Dear colleague,

A falling electrode ramp holds the surface potential of your insulating wafer fixed if, and only if, its slope magnitude is $S=I/C_1$. Here $I$ is the ion current to the wafer and $C_1$ is the capacitance between the electrode and the oxide surface. For any other constant slope, the ion energies collected over a time $t$ spread by

$$\Delta W=\frac{e\,|I-C_1S|\,t}{C_1+C_s},$$

with $C_s$ the sheath capacitance. Below I derive both statements from a charge balance and then work through one case.

## Premises and signs

From bottom to top, the stack is the electrode, the dielectric layer of the chuck, the silicon wafer, the thick SiO$_2$ film, the sheath and the plasma. Potentials are measured from ground: $V_e$ for the electrode, $V_{\rm Si}$ for the silicon, $V_s$ for the oxide surface and $V_p$ for the plasma. A current is positive when it carries positive charge to the oxide surface. I assume the following.

1. The wafer is laterally uniform, so each potential depends on time alone.
2. The silicon is an equipotential body. It is isolated, so its net charge is constant. The chuck layer and the oxide do not leak.
3. During the ramp $V_p$ is constant, and the ion current $I>0$ at the surface is constant.
4. During the ramp no electrons reach or leave the oxide surface.
5. The sheath capacitance $C_s$ is constant. I relax this premise further down.
6. Ions are singly charged, enter the sheath at rest and cross it without collisions.
7. The crossing time is short compared with $t$, so an ion arrives with the energy $e(V_p-V_s)$ set by the potentials at its arrival. I derive a bound on the error of this step below.

The ramp is $dV_e/dt=-S$ with constant $S\ge 0$.

## The series capacitance

Let $C_c$ be the capacitance of the chuck layer and $C_f$ that of the oxide film. The charge on the silicon is the sum of the charges on its two faces:

$$C_f(V_{\rm Si}-V_s)+C_c(V_{\rm Si}-V_e)=\text{constant}.$$

Differentiation gives

$$C_f(\dot V_s-\dot V_{\rm Si})=C_c(\dot V_{\rm Si}-\dot V_e)\equiv i_d .$$

The same displacement current $i_d$ therefore passes through both layers. Dividing by each capacitance and adding the two voltage rates,

$$\dot V_s-\dot V_e=i_d\left(\frac1{C_f}+\frac1{C_c}\right)=\frac{i_d}{C_1},\qquad \frac1{C_1}=\frac1{C_f}+\frac1{C_c}.$$

Thus $i_d=C_1(\dot V_s-\dot V_e)$. A constant charge left on the silicon shifts the potentials but drops out of their rates.

## Charge balance on the oxide surface

The charge $Q$ on the oxide surface is the sum of a part facing the film and a part facing the sheath:

$$Q=C_f(V_s-V_{\rm Si})+C_s(V_s-V_p).$$

By premises 2 to 4, ions alone change this charge, so $\dot Q=I$. The derivative of the first part is $i_d$, and $V_p$ is constant. Hence

$$I=C_1(\dot V_s-\dot V_e)+C_s\dot V_s .$$

Now insert $\dot V_e=-S$:

$$I=(C_1+C_s)\dot V_s+C_1S,$$

$$\boxed{\dot V_s=\frac{I-C_1S}{C_1+C_s}}.$$

The signs have a direct reading. Arriving ions raise the surface potential, and the falling electrode pulls it down through $C_1$.

## The slope that holds the potential

The denominator is positive. Therefore $\dot V_s=0$ exactly when the numerator vanishes:

$$S_0=\frac{I}{C_1}=I\left(\frac1{C_f}+\frac1{C_c}\right).$$

The sheath capacitance is absent from this condition, because a sheath at constant voltage carries no displacement current. The whole ion current then continues through the dielectric layers as displacement current, $i_d=C_1S_0=I$.

The oxide still charges. Its voltage $V_s-V_{\rm Si}$ grows at the rate $I/C_f$, and the chuck voltage $V_{\rm Si}-V_e$ grows at $I/C_c$. The two rates add up to $S_0$, so the falling electrode supplies precisely the voltage that the charging layers take up.

With the sheath voltage $U=V_p-V_s$ constant, every ion that enters after the ramp has begun arrives with energy $eU$. The ions are monoenergetic within these premises.

## Energy spread for another slope

For a general slope the sheath voltage changes at the constant rate

$$\dot U=-\dot V_s=\frac{C_1S-I}{C_1+C_s}.$$

A ramp that is too shallow, $S<S_0$, lets the ion energy fall. One that is too steep makes it rise. By premise 7 the energy at arrival is $W=eU$. It changes monotonically, so its full spread is the difference between its end values:

$$\Delta W=e|\dot U|t=\frac{e|I-C_1S|t}{C_1+C_s}.$$

The constant current delivers equal numbers of ions in equal times, and $W$ is linear in time. The energies are therefore distributed uniformly over the interval of width $\Delta W$. Measured from the lower edge, the variance is

$$\int_0^{\Delta W}\left(w-\frac{\Delta W}{2}\right)^2\frac{dw}{\Delta W}=\frac{(\Delta W)^2}{12},$$

and the standard deviation is $\Delta W/\sqrt{12}$.

For setting the generator, solve for the slope error. A full spread no larger than $\Delta W_{\max}$ requires

$$|S-S_0|\le\left(1+\frac{C_s}{C_1}\right)\frac{\Delta W_{\max}}{e\,t}.$$

At fixed tolerance, doubling the ramp time halves the permitted slope error.

## A sheath capacitance that depends on voltage

Suppose that the surface charge facing the sheath is a function $q_s(V_s-V_p)$ with derivative $C_s\ge0$. The charge balance keeps its form, with $C_s$ taken at the momentary voltage. Since $C_1+C_s$ stays positive, the holding condition $S_0=I/C_1$ is unchanged.

For another slope, integrate the balance over $t$:

$$C_1\Delta V_s+\Delta q_s=(I-C_1S)t .$$

Because $q_s$ does not decrease with $V_s$, the two terms on the left cannot have opposite signs. It follows that

$$e|\Delta V_s|\le e\left|\frac{I}{C_1}-S\right|t .$$

This bound on the quasi-static spread needs no value of the sheath capacitance.

## The finite crossing time

To bound the error of premise 7, take the sheath as a gap of fixed width $s$ with uniform field $U/s$, leaving out the space charge of the ions. For wafer area $A$ its capacitance is $C_s=\varepsilon_0A/s$. The work done on an ion of mass $M$ that crosses from $x=0$ to $x=s$ is

$$W=\frac es\int_0^sU\big(t(x)\big)\,dx .$$

This is $e$ times an average of $U$ over the crossing. Since $U$ is linear in time, the average lies between its values at entry and at arrival. The energy therefore differs from $eU$ at arrival by an amount between zero and $e|\dot U|\tau$, where $\tau$ is the crossing time. The difference has the same sign for all ions.

Let $\tau_{\max}$ be an upper bound on the crossing times. Subtracting the energies of the first and last counted ions then changes the quasi-static spread by at most

$$e|\dot U|\tau_{\max}=\Delta W\,\frac{\tau_{\max}}{t}.$$

If $U$ never drops below $U_{\min}$, the acceleration is at least $eU_{\min}/(Ms)$. From $s=\tfrac12 a\tau^2$ with this smallest acceleration,

$$\tau_{\max}=s\sqrt{\frac{2M}{eU_{\min}}}.$$

I count ions that enter after the ramp has begun, and $t$ is the interval between the first and last counted arrivals.

## The step before the ramp

A fast negative electrode step sets the starting energy. Let its magnitude be $D$, and let it be so short that no charge arrives during it. Integrating the charge balance with $I=0$ gives

$$0=C_1(\Delta V_s+D)+C_s\Delta V_s,\qquad \Delta V_s=-\frac{C_1}{C_1+C_s}D .$$

To raise the sheath voltage from $U_b$ to $U_0$, you therefore need

$$D=\left(1+\frac{C_s}{C_1}\right)(U_0-U_b).$$

The step sets the energy, and the slope then holds it.

## A thick oxide film under a tailored pulse

Consider a model oxide film of thickness 5000 nm on conducting silicon, with an assumed relative permittivity of 4. The chuck layer has an assumed thickness of 0.02 cm and an assumed relative permittivity of 9. I assume an ion current density $j$ of 10 A/m² and a sheath gap of 0.3 cm. The ions are Ar$^+$ with mass 40 amu. The counted interval is 10⁻⁵ s, and the sheath voltage at its start is 500 V.

I use capacitances per area, which leaves every ratio $I/C$ unchanged:

| Part | Formula | Value in F/m² |
|---|---|---|
| Oxide film | $\kappa_f\varepsilon_0/d_f$ | 7.08 × 10⁻⁶ |
| Chuck layer | $\kappa_c\varepsilon_0/d_c$ | 3.98 × 10⁻⁷ |
| Both in series | $C_1/A$ | 3.77 × 10⁻⁷ |
| Sheath | $\varepsilon_0/s$ | 2.95 × 10⁻⁹ |

The holding slope is $S_0=j/(C_1/A)$, or 2.65 × 10⁷ V/s. Over the counted interval the electrode falls by 265 V, of which the oxide takes up 14.1 V.

Now compare three slopes. The first is the holding slope. The second is $j/(C_c/A)$, which would hold the surface of a bare silicon wafer on the same chuck. The third is zero, a flat pulse.

| Slope in V/s | Final sheath voltage in V | Full energy spread in eV |
|---|---|---|
| 2.65 × 10⁷ | 500 | 0 |
| 2.51 × 10⁷ | 486 | 14.0 |
| 0 | 237 | 263 |

The second row shows what the film does. Since $1/C_1-1/C_c=1/C_f$, the bare-wafer slope leaves the current $I\,C_1/C_f$ uncompensated. Its spread is the fraction $C_1/C_f$ of the flat-pulse spread, here 5.33 %.

Compared with a bare wafer on the same chuck, the wafer with the oxide film needs a steeper ramp to bring the energy spread to zero. The plot shows both spreads against the slope $S$, with the film thickness held at 5000 nm, the ion current density at 10 A/m², the sheath gap at 0.3 cm and the counted interval at 10⁻⁵ s. Where the bare-wafer curve touches zero, the curve for the film still stands at 14.0 eV.

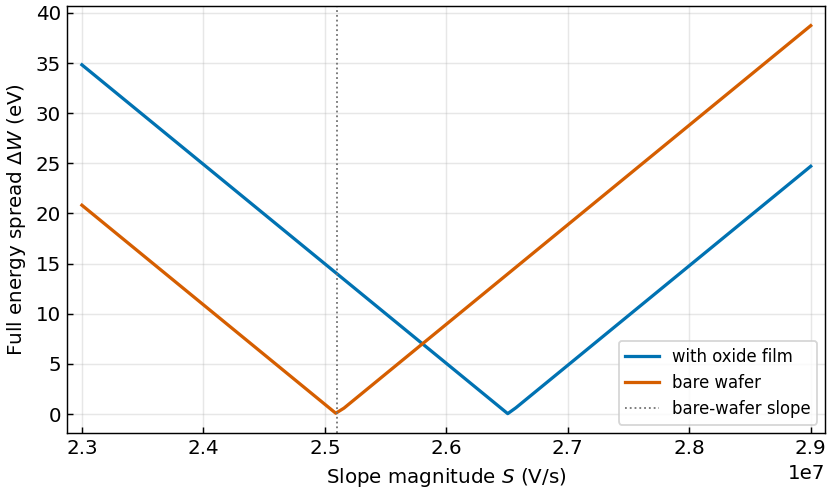

The lowest sheath voltage in the table belongs to the flat pulse and gives $\tau_{\max}$ as 1.77 × 10⁻⁷ s. The finite crossing time thus changes the spreads in the table by at most 1.8 % of their values.

If you allow a full spread of 5 eV, the slope may deviate from $S_0$ by at most 5.04 × 10⁵ V/s, which is 1.9 % of $S_0$. With a sheath voltage of 20 V before the pulse, the initial electrode step must be 484 V. For this model stack, the pulse is therefore a negative step of that size followed by a fall at 2.65 × 10⁷ V/s.